# The induced mass tensor of a slow variable

A quantum system that follows a slowly moving parameter acts back on it. To second order in the rate of the motion, this reaction consists of a potential force, a force linear in the velocity, and an inertial force described by a mass tensor. We derive the tensor, evaluate it for rigidly dragged particles, and compare it with the closed solution for a moving harmonic tweezer.

## Premises and conventions

The Hamiltonian $H(R)$ of the fast system depends on real classical coordinates $R^a$. We write $\partial_a=\partial/\partial R^a$, denote time derivatives by dots, and sum over repeated indices $a,b,c$. The state obeys $i\hbar|\dot\psi\rangle=H(R(t))|\psi\rangle$. The premises are as follows.

1. $H(R)$ is self-adjoint and smooth in $R$. Along the path it has a nondegenerate normalized eigenstate $|n(R)\rangle$ of energy $E_n(R)$, separated from the rest of the spectrum by a gap of at least $\Delta>0$. The other eigenstates are $|k\rangle$, and sums over $k$ include any continuum.
2. The path is slow: $R(t)=\bar R(t/T)$ for $0\le t\le T$, with $\bar R$ a fixed smooth function and $T$ large. Each time derivative supplies a factor $1/T$, and "order $j$" means $O(T^{-j})$.
3. At $t=0$ the first three time derivatives of $R$ vanish, and $|\psi\rangle=|n\rangle$.
4. The slow coordinates have a constant bare mass tensor $M_{ab}$. They are driven along the path by an external force $F_a^{\rm ext}$ and feel the mean force of the fast system:

$$
M_{ab}\ddot R^b=F_a^{\rm ext}+F_a,\qquad F_a=-\langle\psi|\partial_aH|\psi\rangle . \tag{1}
$$

The Schrödinger equation gives $d\langle H\rangle/dt=-F_a\dot R^a$, so with this force the energy gained by the fast system is the work done on it by the slow one.

For the error estimates we take $H$ and its derivatives to be bounded operators. For an unbounded Hamiltonian the same steps form a formal expansion, in which each vector is assumed to lie in the domain of the operator acting on it. The tweezer belongs to this second class and will also be solved without an expansion.

## Derivatives of the eigenstate

Define the shifted Hamiltonian, the projector off the level, and the reduced resolvent:

$$
K=H-E_n,\qquad Q=1-|n\rangle\langle n|,\qquad G=\sum_{k\ne n}\frac{|k\rangle\langle k|}{E_k-E_n}.
$$

They satisfy $KG=GK=Q$ and $G|n\rangle=0$, and premise 1 gives $\|G\|\le1/\Delta$.

The Berry connection $A_a=i\langle n|\partial_an\rangle$ is real because $|n\rangle$ is normalized. We use it to form the covariant derivatives $D_a=\partial_a+iA_a$ and $D_t=d/dt+iA_a\dot R^a$. Since $A_a$ is real, they obey the product rule $\partial_a\langle f|g\rangle=\langle D_af|g\rangle+\langle f|D_ag\rangle$, and likewise for $D_t$. The change of the eigenstate orthogonal to itself is

$$
|u_a\rangle=D_a|n\rangle=Q|\partial_an\rangle,\qquad |u\rangle=\dot R^a|u_a\rangle=D_t|n\rangle .
$$

The overlaps of these vectors define the quantum metric and the Berry curvature:

$$
g_{ab}=\operatorname{Re}\langle u_a|u_b\rangle,\qquad 
\Omega_{ab}=\partial_aA_b-\partial_bA_a=-2\operatorname{Im}\langle u_a|u_b\rangle . \tag{2}
$$

Three identities will be needed. For the first, put $W_a=\partial_aK=\partial_aH-\partial_aE_n$ and differentiate $K|n\rangle=0$. This gives $W_a|n\rangle=-K|u_a\rangle$. Projecting on $\langle n|$, and alternatively applying $G$, we have

$$
W_a|n\rangle=-K|u_a\rangle,\qquad \langle n|W_a|n\rangle=0,\qquad |u_a\rangle=-G\,\partial_aH\,|n\rangle . \tag{3}
$$

For the second, note that $[D_a,D_b]=i\Omega_{ab}$. The difference $D_a|u_b\rangle-D_b|u_a\rangle=i\Omega_{ab}|n\rangle$ is therefore parallel to $|n\rangle$, and $G$ annihilates it:

$$
G\,D_a|u_b\rangle=G\,D_b|u_a\rangle . \tag{4}
$$

For the third, differentiate $KG=Q$:

$$
W_aG+K\,\partial_aG=-|\partial_an\rangle\langle n|-|n\rangle\langle\partial_an| .
$$

Multiplication by $G$ on the left and $Q$ on the right removes both terms on the right-hand side and leaves

$$
Q\,(\partial_aG)\,Q=-G\,W_a\,G . \tag{5}
$$

## The state to second order

As long as $\langle n|\psi\rangle\neq0$, the state can be written as

$$
|\psi\rangle=C(t)\,e^{i\gamma(t)}\big(|n\rangle+|\chi\rangle\big),\qquad \langle n|\chi\rangle=0,\qquad \gamma=\int_0^tA_a\dot R^a\,dt' .
$$

Normalization requires $|C|^2=1/(1+\langle\chi|\chi\rangle)$. Differentiating the Berry phase factor $e^{i\gamma}$ turns $d/dt$ into $D_t$, so the Schrödinger equation reads

$$
i\hbar\frac{\dot C}{C}\big(|n\rangle+|\chi\rangle\big)+i\hbar|u\rangle+i\hbar D_t|\chi\rangle=E_n|n\rangle+H|\chi\rangle .
$$

Differentiating $\langle n|\chi\rangle=0$ gives $\langle n|D_t\chi\rangle=-\langle u|\chi\rangle$. The component of the equation along $|n\rangle$ is then

$$
i\hbar\frac{\dot C}{C}=E_n+i\hbar\langle u|\chi\rangle . \tag{6}
$$

Applying $Q$ instead, and eliminating $\dot C/C$ with (6), gives

$$
K|\chi\rangle=i\hbar|u\rangle+i\hbar\,QD_t|\chi\rangle+i\hbar\langle u|\chi\rangle\,|\chi\rangle . \tag{7}
$$

No approximation has been made so far. Now expand $\chi=\chi_1+\chi_2+\dots$, with $\chi_j$ of order $j$. The vector $|u\rangle$ is of first order, so the three terms on the right of (7) begin at orders one, two and three. Since $G$ inverts $K$ on the space orthogonal to $|n\rangle$,

$$
|\chi_1\rangle=i\hbar\,G|u\rangle,\qquad 
|\chi_2\rangle=i\hbar\,GD_t|\chi_1\rangle=-\hbar^2\,G\,D_t\big(G|u\rangle\big). \tag{8}
$$

The next term is $|\chi_3\rangle=i\hbar GD_t|\chi_2\rangle+i\hbar\langle u|\chi_1\rangle G|\chi_1\rangle$.

To see that this series describes the actual solution, build a trial state $\tilde\psi$ from $\chi_1+\chi_2+\chi_3$, with $C$ obtained from (6) and $C(0)=1$. By premise 3 all three corrections vanish at $t=0$, so $\tilde\psi(0)=\psi(0)$. Because $\langle u|\chi_1\rangle$ is imaginary, $d\ln|C|/dt=\operatorname{Re}\langle u|\chi\rangle$ is of third order, and $C$ stays bounded. The trial state satisfies (7) through third order, so the residual $(i\hbar\,d/dt-H)\tilde\psi$ is of fourth order. The evolution is unitary, and Duhamel's formula bounds $\|\psi-\tilde\psi\|$ by $1/\hbar$ times the time integral of the norm of the residual. Over a time $T$ this is $O(T^{-3})$. Expectation values computed from (8) are thus correct through second order.

The probability of finding the system outside the instantaneous level is, to leading order,

$$
p=\langle\chi_1|\chi_1\rangle=\hbar^2\langle u|G^2|u\rangle\le\frac{\hbar^2}{\Delta^2}\,g_{ab}\dot R^a\dot R^b . \tag{9}
$$

The first correction to the state is small when $p\ll1$.

## The mass tensor in the energy and the phase

Since $K|n\rangle=0$, the mean energy is

$$
\langle H\rangle=E_n+\frac{\langle\chi|K|\chi\rangle}{1+\langle\chi|\chi\rangle}.
$$

To second order the fraction equals $\langle\chi_1|K|\chi_1\rangle=\hbar^2\langle u|G|u\rangle$, where we used $GKG=G$. This is a quadratic form in the velocity. The matrix $\langle u_a|G|u_b\rangle$ is Hermitian, so its imaginary part is antisymmetric and drops out on contraction with $\dot R^a\dot R^b$. Hence

$$
\langle H\rangle=E_n+\tfrac12\kappa_{ab}\dot R^a\dot R^b+O(T^{-3}), \tag{10}
$$

with $\kappa_{ab}=2\hbar^2\operatorname{Re}\langle u_a|G|u_b\rangle$. Inserting the last relation of (3) for both vectors supplies two more powers of $G$ and gives the **induced mass tensor**

$$
\boxed{\;\kappa_{ab}=2\hbar^2\operatorname{Re}\sum_{k\ne n}\frac{\langle n|\partial_aH|k\rangle\langle k|\partial_bH|n\rangle}{(E_k-E_n)^3}\;} \tag{11}
$$

The same form appears in the phase. With $\chi_1$ from (8), equation (6) becomes $i\hbar\dot C/C=E_n-\tfrac12\kappa_{ab}\dot R^a\dot R^b+O(T^{-3})$. Integrating over the time $T$ and adding $\gamma$, we find

$$
\arg\langle n|\psi(T)\rangle=\frac1\hbar\int_0^TL_n\,dt+O(T^{-2}),\qquad 
L_n=-E_n+\hbar A_a\dot R^a+\tfrac12\kappa_{ab}\dot R^a\dot R^b . \tag{12}
$$

The three terms contribute phases of order $T$, $1$ and $1/T$. The quadratic term enters the energy (10) and the function $L_n$ with the same sign, whereas $E_n$ enters them with opposite signs. These are the signs of a kinetic and a potential energy in a Lagrangian.

## The force on the slow variable

The energy (10) fixes the power $F_a\dot R^a$ but leaves the force transverse to the velocity undetermined, so we compute $F_a$ from its definition. Substitute $\partial_aH=\partial_aE_n+W_a$ in (1) and use (3):

$$
F_a=-\partial_aE_n+\frac{2\operatorname{Re}\langle u_a|K|\chi\rangle-\langle\chi|W_a|\chi\rangle}{1+\langle\chi|\chi\rangle}. \tag{13}
$$

The numerator begins at first order and the denominator differs from 1 at second order. The denominator therefore first matters at third order and can be replaced by 1.

**First order.** From $K|\chi_1\rangle=i\hbar|u\rangle$ and (2),

$$
F_a^{(1)}=2\operatorname{Re}\big(i\hbar\langle u_a|u_b\rangle\big)\dot R^b=\hbar\,\Omega_{ab}\dot R^b .
$$

This force does no work, because $\Omega_{ab}$ is antisymmetric.

**Second order.** The first term of the numerator contributes through $\chi_2$ and the second through $\chi_1$:

$$
F_a^{(2)}=-2\hbar^2\operatorname{Re}\langle u_a|D_t(Gu)\rangle-\hbar^2\langle u|GW_aG|u\rangle .
$$

The product rule turns the first matrix element into

$$
\langle u_a|D_t(Gu)\rangle=\frac{d}{dt}\langle u_a|G|u\rangle-\langle D_tu_a|G|u\rangle .
$$

In the total derivative we recognize $2\hbar^2\operatorname{Re}\langle u_a|G|u\rangle=\kappa_{ab}\dot R^b$. In the other term $D_tu_a=\dot R^bD_bu_a$, and (4) allows $D_bu_a$ to be replaced by $D_au_b$. Finally, since $Q|u\rangle=|u\rangle$, identity (5) gives $-\langle u|GW_aG|u\rangle=\langle u|\partial_aG|u\rangle$. Collecting the pieces,

$$
F_a^{(2)}=-\frac{d}{dt}\big(\kappa_{ab}\dot R^b\big)+\hbar^2\dot R^b\dot R^c\Big[2\operatorname{Re}\langle D_au_b|G|u_c\rangle+\langle u_b|\partial_aG|u_c\rangle\Big].
$$

Contracted with the symmetric product $\dot R^b\dot R^c$, the bracket is the product-rule expansion of $\partial_a\langle u_b|G|u_c\rangle$. Therefore

$$
F_a^{(2)}=-\frac{d}{dt}\big(\kappa_{ab}\dot R^b\big)+\tfrac12\,\partial_a\kappa_{bc}\,\dot R^b\dot R^c . \tag{14}
$$

The forces of orders zero, one and two are the Euler–Lagrange expressions of the three terms of $L_n$:

$$
F_a=\frac{\partial L_n}{\partial R^a}-\frac{d}{dt}\frac{\partial L_n}{\partial\dot R^a}+O(T^{-3}).
$$

One function thus governs both the phase of the fast system and the force on the slow one. Inserting the force in (1) and carrying out the time derivative gives, through second order,

$$
(M_{ab}+\kappa_{ab})\ddot R^b+\Gamma_{abc}\dot R^b\dot R^c=F_a^{\rm ext}-\partial_aE_n+\hbar\,\Omega_{ab}\dot R^b, \tag{15}
$$

$$
\Gamma_{abc}=\tfrac12\big(\partial_b\kappa_{ac}+\partial_c\kappa_{ab}-\partial_a\kappa_{bc}\big).
$$

The tensor $\kappa_{ab}$ adds to the bare mass, and its dependence on position produces the force quadratic in the velocity.

## Properties of the tensor

By its definition $\kappa_{ab}$ is real and symmetric. A change of phase $|n\rangle\to e^{i\varphi(R)}|n\rangle$ multiplies each $|u_a\rangle$ by the same factor and leaves $\kappa_{ab}$ unchanged. Under a change of slow coordinates each index transforms like $\partial_a$, so $\kappa_{ab}$ is a covariant tensor.

For a real vector $v^a$, put $w_k=|\langle k|u_a\rangle v^a|^2\ge0$. Then

$$
g_{ab}v^av^b=\sum_{k\ne n}w_k,\qquad \kappa_{ab}v^av^b=2\hbar^2\sum_{k\ne n}\frac{w_k}{E_k-E_n}.
$$

The mass tensor contains the same weights as the quantum metric, each divided by its excitation energy. For a ground state every denominator is at least $\Delta$, so

$$
0\le\kappa_{ab}v^av^b\le\frac{2\hbar^2}{\Delta}\,g_{ab}v^av^b .
$$

For an excited state the lower levels contribute negatively. In a two-level system the real part of the numerator in (11) is the same for both states while the denominator changes sign, so the upper state has the negative of the lower state's tensor.

## Rigidly dragged particles

Let $\mathbf R$ be the position of a potential that carries $N$ nonrelativistic particles:

$$
H(\mathbf R)=\sum_{i=1}^N\frac{\mathbf p_i^2}{2m_i}+V(\mathbf x_1-\mathbf R,\dots,\mathbf x_N-\mathbf R).
$$

The function $V$ includes the interactions among the particles and is independent of the momenta. There is no magnetic field, and $|n\rangle$ is a bound state with finite second moments of the positions. Define, in Cartesian components,

$$
P_a=\sum_ip_{ia},\qquad X_a=\sum_im_ix_{ia},\qquad m_{\rm tot}=\sum_im_i .
$$

The canonical commutators give $[X_a,P_b]=i\hbar\,m_{\rm tot}\delta_{ab}$ and $[H,X_a]=-i\hbar P_a$. The second relation implies $P_a|n\rangle=(i/\hbar)KX_a|n\rangle$, and hence $\langle n|P_a|n\rangle=0$.

Moving $\mathbf R$ translates the whole Hamiltonian, so $E_n$ is constant and we may choose $|n(\mathbf R)\rangle=e^{-i\mathbf R\cdot\mathbf P/\hbar}|n(0)\rangle$. Then $A_a=\langle n|P_a|n\rangle/\hbar=0$, the curvature vanishes, and

$$
|u_a\rangle=-\frac i\hbar P_a|n\rangle=\frac1{\hbar^2}KX_a|n\rangle,\qquad G|u_b\rangle=\frac1{\hbar^2}QX_b|n\rangle .
$$

Using the second form of $|u_a\rangle$ in $\kappa_{ab}=2\hbar^2\operatorname{Re}\langle u_a|G|u_b\rangle$ gives an energy-weighted sum of dipole matrix elements:

$$
\kappa_{ab}=\frac2{\hbar^2}\sum_{k\ne n}(E_k-E_n)\operatorname{Re}\big[\langle n|X_a|k\rangle\langle k|X_b|n\rangle\big].
$$

Using the first form evaluates this sum:

$$
\kappa_{ab}=2\operatorname{Re}\Big[\frac i\hbar\langle n|P_aX_b|n\rangle\Big]=\frac i\hbar\langle n|[P_a,X_b]|n\rangle=m_{\rm tot}\,\delta_{ab}. \tag{16}
$$

The equality of the two expressions is the Thomas–Reiche–Kuhn sum rule. For $N$ electrons of mass $m_e$ it gives $\kappa_{ab}=Nm_e\delta_{ab}$, whatever the binding potential and the interaction, and for each level that meets the premises. Equation (15) reduces to $(M_{ab}+m_{\rm tot}\delta_{ab})\ddot R^b=F_a^{\rm ext}$: the carrier acquires the full mass of what it carries.

## A particle in a moving harmonic tweezer

We model the tweezer as a one-dimensional harmonic well of angular frequency $\omega$, centred at $R$ and holding a particle of mass $m$:

$$
H=-\frac{\hbar^2}{2m}\frac{\partial^2}{\partial x^2}+\tfrac12m\omega^2y^2,\qquad y=x-R,\qquad E_n=\hbar\omega\big(n+\tfrac12\big).
$$

### The sum over states

The operator $\partial_RH=-m\omega^2y$ connects $n$ to $n\pm1$, with $|\langle n+1|y|n\rangle|^2=(n+1)\hbar/2m\omega$ and $|\langle n-1|y|n\rangle|^2=n\hbar/2m\omega$. Equation (11) gives

$$
\kappa_{RR}=2\hbar^2(m\omega^2)^2\,\frac{\hbar}{2m\omega}\,\frac{(n+1)-n}{(\hbar\omega)^3}=m . \tag{17}
$$

The level above contributes $(n+1)m$ and the level below contributes $-nm$, in agreement with (16). For the ground state the same matrix element in (9) gives $p=m\dot R^2/2\hbar\omega$.

If the frequency is a second slow coordinate, $\partial_\omega H=m\omega y^2$ connects $n$ to $n\pm2$, with $|\langle n+2|y^2|n\rangle|^2=(n+1)(n+2)(\hbar/2m\omega)^2$. The two derivatives of $H$ have no intermediate state in common, so $\kappa_{R\omega}=0$, and

$$
\kappa_{\omega\omega}=2\hbar^2\,\frac{\hbar^2}{4}\,\frac{(n+1)(n+2)-n(n-1)}{(2\hbar\omega)^3}=\frac{(2n+1)\hbar}{8\omega^3}.
$$

This component describes a deformation of the state and depends on both the level and the coordinate. From here on $\omega$ is held fixed.

### The closed solution

Let $\phi_n$ be the oscillator eigenfunction centred at the origin, and try

$$
\psi(x,t)=\exp\Big[i\theta(t)+\frac i\hbar m\dot q\,(x-q)\Big]\,\phi_n(x-q),\qquad q(t)=R(t)+\xi(t).
$$

In the Schrödinger equation the terms containing $\phi_n'$ cancel, and $\phi_n''$ is removed by the eigenvalue equation. The coefficients of $(x-q)\phi_n$ and of $\phi_n$ then give

$$
\ddot\xi+\omega^2\xi=-\ddot R,\qquad \hbar\dot\theta=\tfrac12m\dot q^2-\tfrac12m\omega^2\xi^2-E_n, \tag{18}
$$

with $\xi(0)=\dot\xi(0)=\theta(0)=0$ by premise 3. This state has mean position $q$ and mean momentum $m\dot q$, and its variances are those of $\phi_n$. Consequently

$$
F=m\omega^2\xi,\qquad \langle H\rangle-E_n=\tfrac12m\dot q^2+\tfrac12m\omega^2\xi^2 . \tag{19}
$$

The solution for the displacement from the trap centre is

$$
\xi(t)=-\frac1\omega\int_0^t\sin\omega(t-t')\,\ddot R(t')\,dt' .
$$

Integrate by parts three times, using the vanishing of the second and third derivatives of $R$ at $t=0$. With $R^{(j)}$ the $j$th time derivative,

$$
F=-m\ddot R+\frac m{\omega^2}\Big[R^{(4)}(t)-R^{(4)}(0)\cos\omega t-\int_0^t\cos\omega(t-t')\,R^{(5)}(t')\,dt'\Big]. \tag{20}
$$

The first term is the inertial force (14) with $\kappa_{RR}=m$. The particle lags behind the centre by $\ddot R/\omega^2$ and pulls back on the trap with the force $-m\ddot R$. The bracket is $O(T^{-4})$ throughout $0\le t\le T$, so the correction is of relative order $(\omega T)^{-2}$ compared with the peak inertial force.

### Numerical illustration

Take a particle of mass 87 amu in the ground state of a model tweezer with an assumed frequency $\omega/2\pi$ of 50 kHz. The trap moves a distance $\ell$ of 1000 nm in a time $T$ of 0.5 ms, so that $\omega T$ is 157. The path is

$$
R=\ell f(s),\qquad s=t/T,\qquad f(s)=35s^4-84s^5+70s^6-20s^7 .
$$

Its slope is $f'=140s^3(1-s)^3$, so the first three derivatives of $R$ vanish at both ends. The speed peaks at $s=1/2$, where it is $35\ell/16T$, or 4.38 mm/s. The acceleration peaks at $s_*=(5-\sqrt5)/10$, where it is $84\sqrt5\,\ell/25T^2$, or 30.1 m/s².

Equation (17) gives an induced mass of 1.44 × 10⁻²⁵ kg. At peak speed the probability $p$ is 0.0417, so the first correction to the state is small along the whole path. At peak acceleration the second-order lag is 0.304 nm. By (12), the phase gained relative to a trap at rest is

$$
\Phi=\frac{\kappa_{RR}}{2\hbar}\int_0^T\dot R^2\,dt=\frac{350}{429}\,\frac{m\ell^2}{\hbar T}.
$$

For comparison, (18) can be solved in elementary functions on this path. The eighth derivative of $R$ vanishes, so

$$
\xi_p=-\frac{\ddot R}{\omega^2}+\frac{R^{(4)}}{\omega^4}-\frac{R^{(6)}}{\omega^6},\qquad 
\xi(t)=\xi_p(t)-\xi_p(0)\cos\omega t-\frac{\dot\xi_p(0)}{\omega}\sin\omega t ,
$$

where $\xi_p$ is a particular solution and the oscillating terms enforce the initial conditions. The force and energy follow from (19), and the phase $\theta(T)+E_0T/\hbar$ follows by integrating (18).

| Quantity | From the induced mass | Closed solution | Relative difference |
|---|---|---|---|
| Force on the trap at $s_*$ (N) | −4.342 × 10⁻²⁴ | −4.368 × 10⁻²⁴ | 0.60 % |
| $(\langle H\rangle-E_0)/\hbar\omega$ at $s=1/2$ | 0.04173 | 0.04181 | 0.19 % |
| Phase gained in the transport (rad) | 2.235 | 2.237 | 0.063 % |

The single coefficient $\kappa_{RR}=m$ reproduces all three quantities of the model to better than one percent. At $t=T$ the trap is at rest and the kinetic term in (10) vanishes. The closed solution leaves an excitation energy of 1.6 × 10⁻⁹ $\hbar\omega$, less than a millionth of the value at mid-path. Apart from this remainder, the work done against the induced inertia during the acceleration is returned to the trap during the deceleration.

The inertial force $-m\ddot R$ is compared in the figure with the closed solution $F=m\omega^2\xi$ along the whole path, at $\omega/2\pi$ of 50 kHz and in units of $m\ell/T^2$, in which the inertial force is the same curve for every $T$. For the transport in 0.5 ms, with $\omega T$ equal to 157, the two can hardly be told apart. For a transport in 0.1 ms, with $\omega T$ equal to 31.4, the force oscillates visibly about the inertial one at the trap frequency, an effect of the correction of relative order $(\omega T)^{-2}$ in (20).

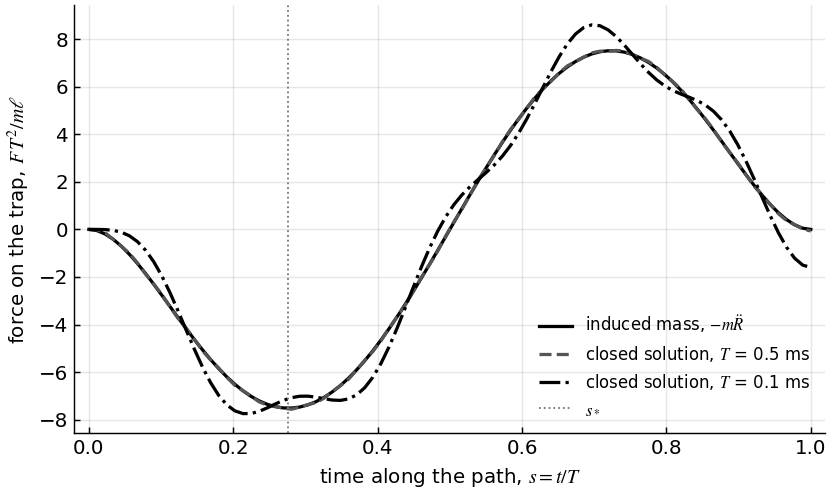

